# Two-point vertex from a local self-energy: work function of a jellium Al surface

## Problem

Model aluminium as semi-infinite, spin-unpolarised jellium at zero temperature. Write $e^2\equiv q_e^2/4\pi\varepsilon_0$, with $q_e$ the elementary charge, so that the Coulomb interaction is $v(q)=4\pi e^2/q^2$. Times are divided by $\hbar$, so frequencies $\omega$ are energies.

**Data and premises**

- Constants: $e^2$ = 1.440 eV nm, $\hbar^2/2m$ = 0.03810 eV nm², $a_0$ = 0.05292 nm.
- The interior density is $n=3/(4\pi r_s^3a_0^3)$, with an assumed $r_s$ = 2.1. Define $k_F=(3\pi^2n)^{1/3}$, $\epsilon_q=\hbar^2q^2/2m$ and $E_F=\epsilon_{k_F}$.
- The starting self-energy is $\Sigma^{(0)}(1,2)=v_{xc}(1)\,\delta(1,2)$. For the numbers take local exchange, $v_{xc}=-e^2(3\pi^2n)^{1/3}/\pi$.
- In the interior, the independent-particle response is modelled by a single pole,
$$\chi_0(q,\omega)=\frac{2n\epsilon_q}{\omega^2-\Delta_q^2+i0},\qquad \Delta_q^2=\epsilon_q^2+\tfrac43E_F\epsilon_q .$$
It has the static limit $-3n/2E_F$ at $q\to0$ and the high-frequency tail $2n\epsilon_q/\omega^2$.
- The self-energy is that of the uniform gas deep inside and zero far outside. A constant added to the starting potential aligns the Fermi level of $G$ with the chemical potential $\mu$.
- The electrostatic potential energy of an electron rises by $D$ from the interior to the vacuum. This barrier is held fixed when the self-energy is changed.

**Tasks**

(a) Make one pass through Hedin's equations from $\Sigma^{(0)}$. Find the vertex $\Gamma$, the polarisation $P$ and the new $\Sigma$.

(b) Reduce the interior self-energy on the Fermi surface to one integral in three schemes: **A**, $\Gamma=1$ (the $GW$ approximation); **B**, vertex in $P$ but not in $\Sigma$; **C**, vertex in both.

(c) Fix $D$ so that scheme A gives the Al(100) work function of 4.31 eV (compiled value, Tran 2019). Find the work function $\Phi$ in schemes B and C.

## Solution

### (a) The vertex collapses to two points

Let $1\equiv(\mathbf r_1,t_1)$, let $G$ be the time-ordered Green's function for one spin, and let $V$ be the external plus Hartree potential energy. The density is $n(1)=-2iG(1,1^+)$. Hedin's equations read

$$\Sigma(1,2)=i\int d3\,d4\;G(1,3)\,W(1^+,4)\,\Gamma(3,2;4),$$

$$P(1,2)=\frac{\delta n(1)}{\delta V(2)}=-2i\int d3\,d4\;G(1,3)\,G(4,1^+)\,\Gamma(3,4;2),$$

$$\Gamma(1,2;3)=\delta(1,2)\,\delta(1,3)+\frac{\delta\Sigma(1,2)}{\delta V(3)},\qquad W=v+vPW .$$

Products of two-point kernels written without arguments are convolutions. Throughout the pass, $G$ is the Green's function of the starting potential.

$\Sigma^{(0)}$ depends on $V$ through the density. Define

$$f_{xc}(1,2)=\frac{\delta v_{xc}(1)}{\delta n(2)}=\frac{dv_{xc}}{dn}\,\delta(1,2).$$

The chain rule gives

$$\frac{\delta\Sigma^{(0)}(1,2)}{\delta V(3)}=\delta(1,2)\int d4\;f_{xc}(1,4)\,P(4,3).$$

Both terms of the vertex now contain $\delta(1,2)$. Hence $\Gamma(1,2;3)=\delta(1,2)\,\Gamma(1,3)$, with the two-point kernel $\Gamma=1+f_{xc}P$.

Insert this in the equation for $P$. With $\chi_0(1,2)=-2iG(1,2)G(2,1)$ it becomes $P=\chi_0\Gamma$. Solving the pair,

$$\boxed{\Gamma=(1-f_{xc}\chi_0)^{-1},\qquad P=\chi_0(1-f_{xc}\chi_0)^{-1}=(1-\chi_0f_{xc})^{-1}\chi_0 .}\tag{1}$$

At a surface $f_{xc}$ depends on position and need not commute with $\chi_0$, so the order of the factors is kept.

In $\Sigma$ the delta function removes the integral over point 3:

$$\Sigma(1,2)=iG(1,2)\int d4\;W(1^+,4)\,\Gamma(2,4).$$

The effective interaction is therefore $\tilde W=W\Gamma^{T}$. The kernels $\chi_0$ and $f_{xc}$ are symmetric, so $\Gamma^T=(1-\chi_0f_{xc})^{-1}$. Use $W=v(1-Pv)^{-1}$ and, from (1),

$$(1-\chi_0f_{xc})(1-Pv)=1-\chi_0(v+f_{xc}).$$

The result is

$$\boxed{\Sigma(1,2)=iG(1,2)\,\tilde W(1^+,2),\qquad \tilde W=v\,[1-\chi_0(v+f_{xc})]^{-1}.}\tag{2}$$

In terms of the density response to an external potential, $\chi=[1-\chi_0(v+f_{xc})]^{-1}\chi_0$,

$$W=v+v\chi v,\qquad \tilde W=v+v\chi\,(v+f_{xc}).\tag{3}$$

A test charge induces the density $v\chi$. A second test charge feels that density through $v$, an electron through $v+f_{xc}$. Thus $W$ is the test-charge–test-charge interaction and $\tilde W$ the test-charge–test-electron interaction.

### (b) Self-energy on the Fermi surface

In the uniform interior the kernels become functions of $q$ and $\omega$. With $x=q/k_F$,

$$f_{xc}=-\frac{\pi e^2}{k_F^2},\qquad v+f_{xc}=v\left(1-\frac{x^2}{4}\right).$$

Define the plasmon energy by $E_p^2=2n\epsilon_qv=4\pi ne^2\hbar^2/m$. The model $\chi_0$ gives

$$\chi=\frac{2n\epsilon_q}{\omega^2-\Delta_q^2-E_p^2(1-x^2/4)+i0}.$$

Scheme A uses $W$ with $f_{xc}=0$, scheme B uses $W$, and scheme C uses $\tilde W$. By (3), each interaction has the form

$$v(q)\left[1+\frac{S_q}{\omega^2-\Omega_q^2+i0}\right].$$

Put $p=E_p^2/E_F^2$, $s=S_q/E_F^2$ and $w=\Omega_q/E_F$:

| Scheme | $s$ | $w^2$ |
|---|---|---|
| A | $p$ | $x^4+\frac43x^2+p$ |
| B | $p$ | $x^4+\frac43x^2+p(1-x^2/4)$ |
| C | $p(1-x^2/4)$ | $x^4+\frac43x^2+p(1-x^2/4)$ |

For $p<16/3$, $w^2$ is positive at every $x$.

Take $|\mathbf k|=k_F$ and let $c$ be the cosine of the angle between $\mathbf k$ and $\mathbf q$. The intermediate state has the energy

$$\xi=\epsilon_{|\mathbf k+\mathbf q|}-E_F=E_F(x^2+2xc)$$

relative to the Fermi level. The measure is

$$\int\frac{d^3q}{(2\pi)^3}\,v(q)=E_x\int_0^\infty dx\int_{-1}^{1}dc,\qquad E_x\equiv\frac{e^2k_F}{\pi}.$$

**Bare term.** The frequency integral selects the occupied states, $\xi<0$, that is $c<-x/2$ with $x<2$:

$$\Sigma_x=-E_x\int_0^2\left(1-\frac x2\right)dx=-E_x .$$

**Pole term.** At the Fermi energy, the poles of $G$ and of the interaction lie in the second and fourth quadrants of $\omega$. Rotate the contour to $\omega=iu$, so that $i\int d\omega\to-\int du$:

$$\Sigma_c=\int\frac{d^3q}{(2\pi)^3}\,v\int_{-\infty}^{\infty}\frac{du}{2\pi}\,\frac{1}{iu-\xi}\,\frac{S_q}{u^2+\Omega_q^2}
=-\int\frac{d^3q}{(2\pi)^3}\,v\,\frac{S_q\,\mathrm{sgn}\,\xi}{2\Omega_q(\Omega_q+|\xi|)} .$$

The antiderivative of $\mathrm{sgn}\,\xi/(\Omega_q+|\xi|)$ is $\ln(\Omega_q+|\xi|)$, and $dc=d\xi/(2xE_F)$. The angular integral then leaves

$$\boxed{\Sigma(k_F,\mu)=-E_x(1+J),\qquad J=\int_0^\infty dx\;\frac{s}{4xw}\,\ln\frac{w+x^2+2x}{w+|x^2-2x|}.}\tag{4}$$

At large $x$ the logarithm behaves as $2/x$. The integrand falls as $x^{-4}$ in A and B and as $x^{-2}$ in C, so all three integrals converge.

### (c) Work functions

Measure energies from the interior electrostatic potential energy. The quasiparticle equation on the Fermi surface gives $\mu=E_F+\Sigma(k_F,\mu)$. An electron at rest in the vacuum has the energy $D$, so

$$\Phi=D-\mu=D-E_F+E_x(1+J).\tag{5}$$

The data give:

- $n$ = 174 nm⁻³ and $k_F$ = 17.27 nm⁻¹;
- $E_F$ = 11.36 eV, $E_p$ = 15.49 eV and $E_x$ = 7.92 eV;
- $f_{xc}$ = −0.0152 eV nm³;
- $p$ = 1.858, which is below $16/3$.

Numerical quadrature of (4) for scheme A gives $J_A$ = 0.214 and $\mu_A$ = 1.75 eV. The barrier is then

$D$ = 4.31 eV + 1.75 eV = 6.06 eV.

With this $D$, equations (4) and (5) give:

| Scheme | $J$ | $\Sigma(k_F,\mu)$ (eV) | $\mu$ (eV) | $\Phi$ (eV) |
|---|---|---|---|---|
| A | 0.214 | -9.61 | 1.75 | 4.31 (fixed) |
| B | 0.228 | -9.72 | 1.64 | **4.42** |
| C | 0.061 | -8.40 | 2.96 | **3.10** |

**From A to B.** The negative $f_{xc}$ lowers $w$ at fixed $s$. The integrand of (4) grows as $w$ falls, so $\Phi$ rises, by 0.11 eV.

**From B to C.** The vertex in $\Sigma$ multiplies the integrand by $1-x^2/4$, which lowers $\Phi$ by 1.32 eV. For $q>2k_F$ the sum $v+f_{xc}$ is negative and the integrand changes sign. This range supplies 67 % of the drop.

Which momentum transfers make the work functions of the three schemes differ? The figure shows the integrand of (4) against $x=q/k_F$ at $r_s$ = 2.1, so the area between two curves, times $E_x$, is the difference in $\Phi$. Curve B lies only slightly above A, whereas C falls well below both, crosses zero at $q=2k_F$ and keeps a negative tail that decays only as $x^{-2}$ and continues beyond the plotted range.

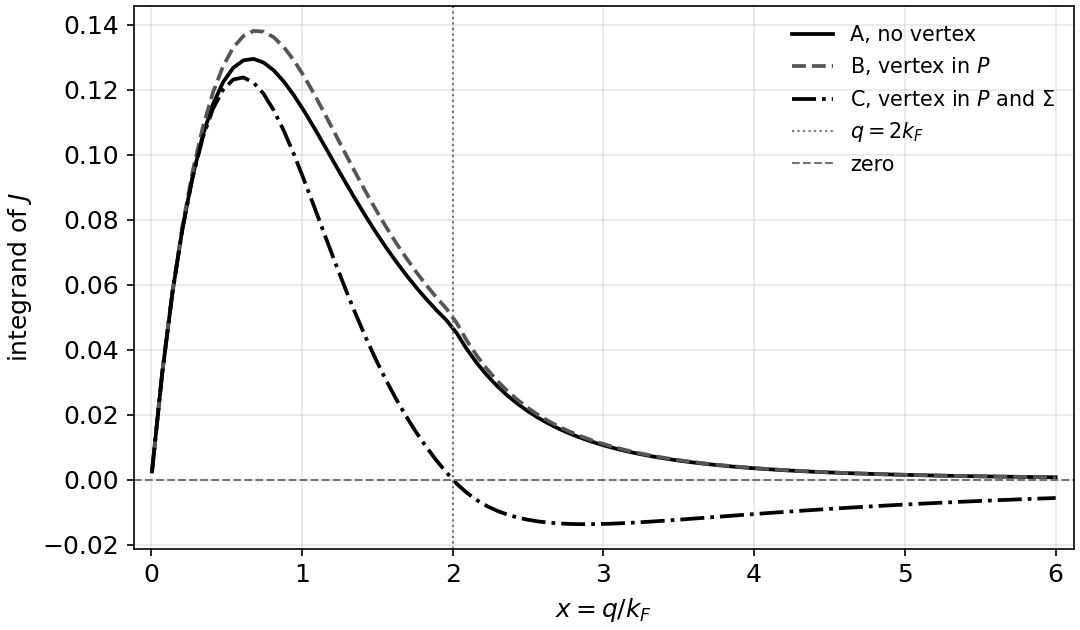

**Net effect.** The vertex in $\Sigma$ outweighs the opposite shift from the vertex in $P$:

$\Phi_C-\Phi_A=E_x(J_C-J_A)$ = -1.21 eV.

This difference is independent of $D$, and hence of the compiled work function. It is a result of the model: jellium at the assumed $r_s$, a local exchange kernel, a single-pole $\chi_0$, one pass through the cycle and a fixed barrier.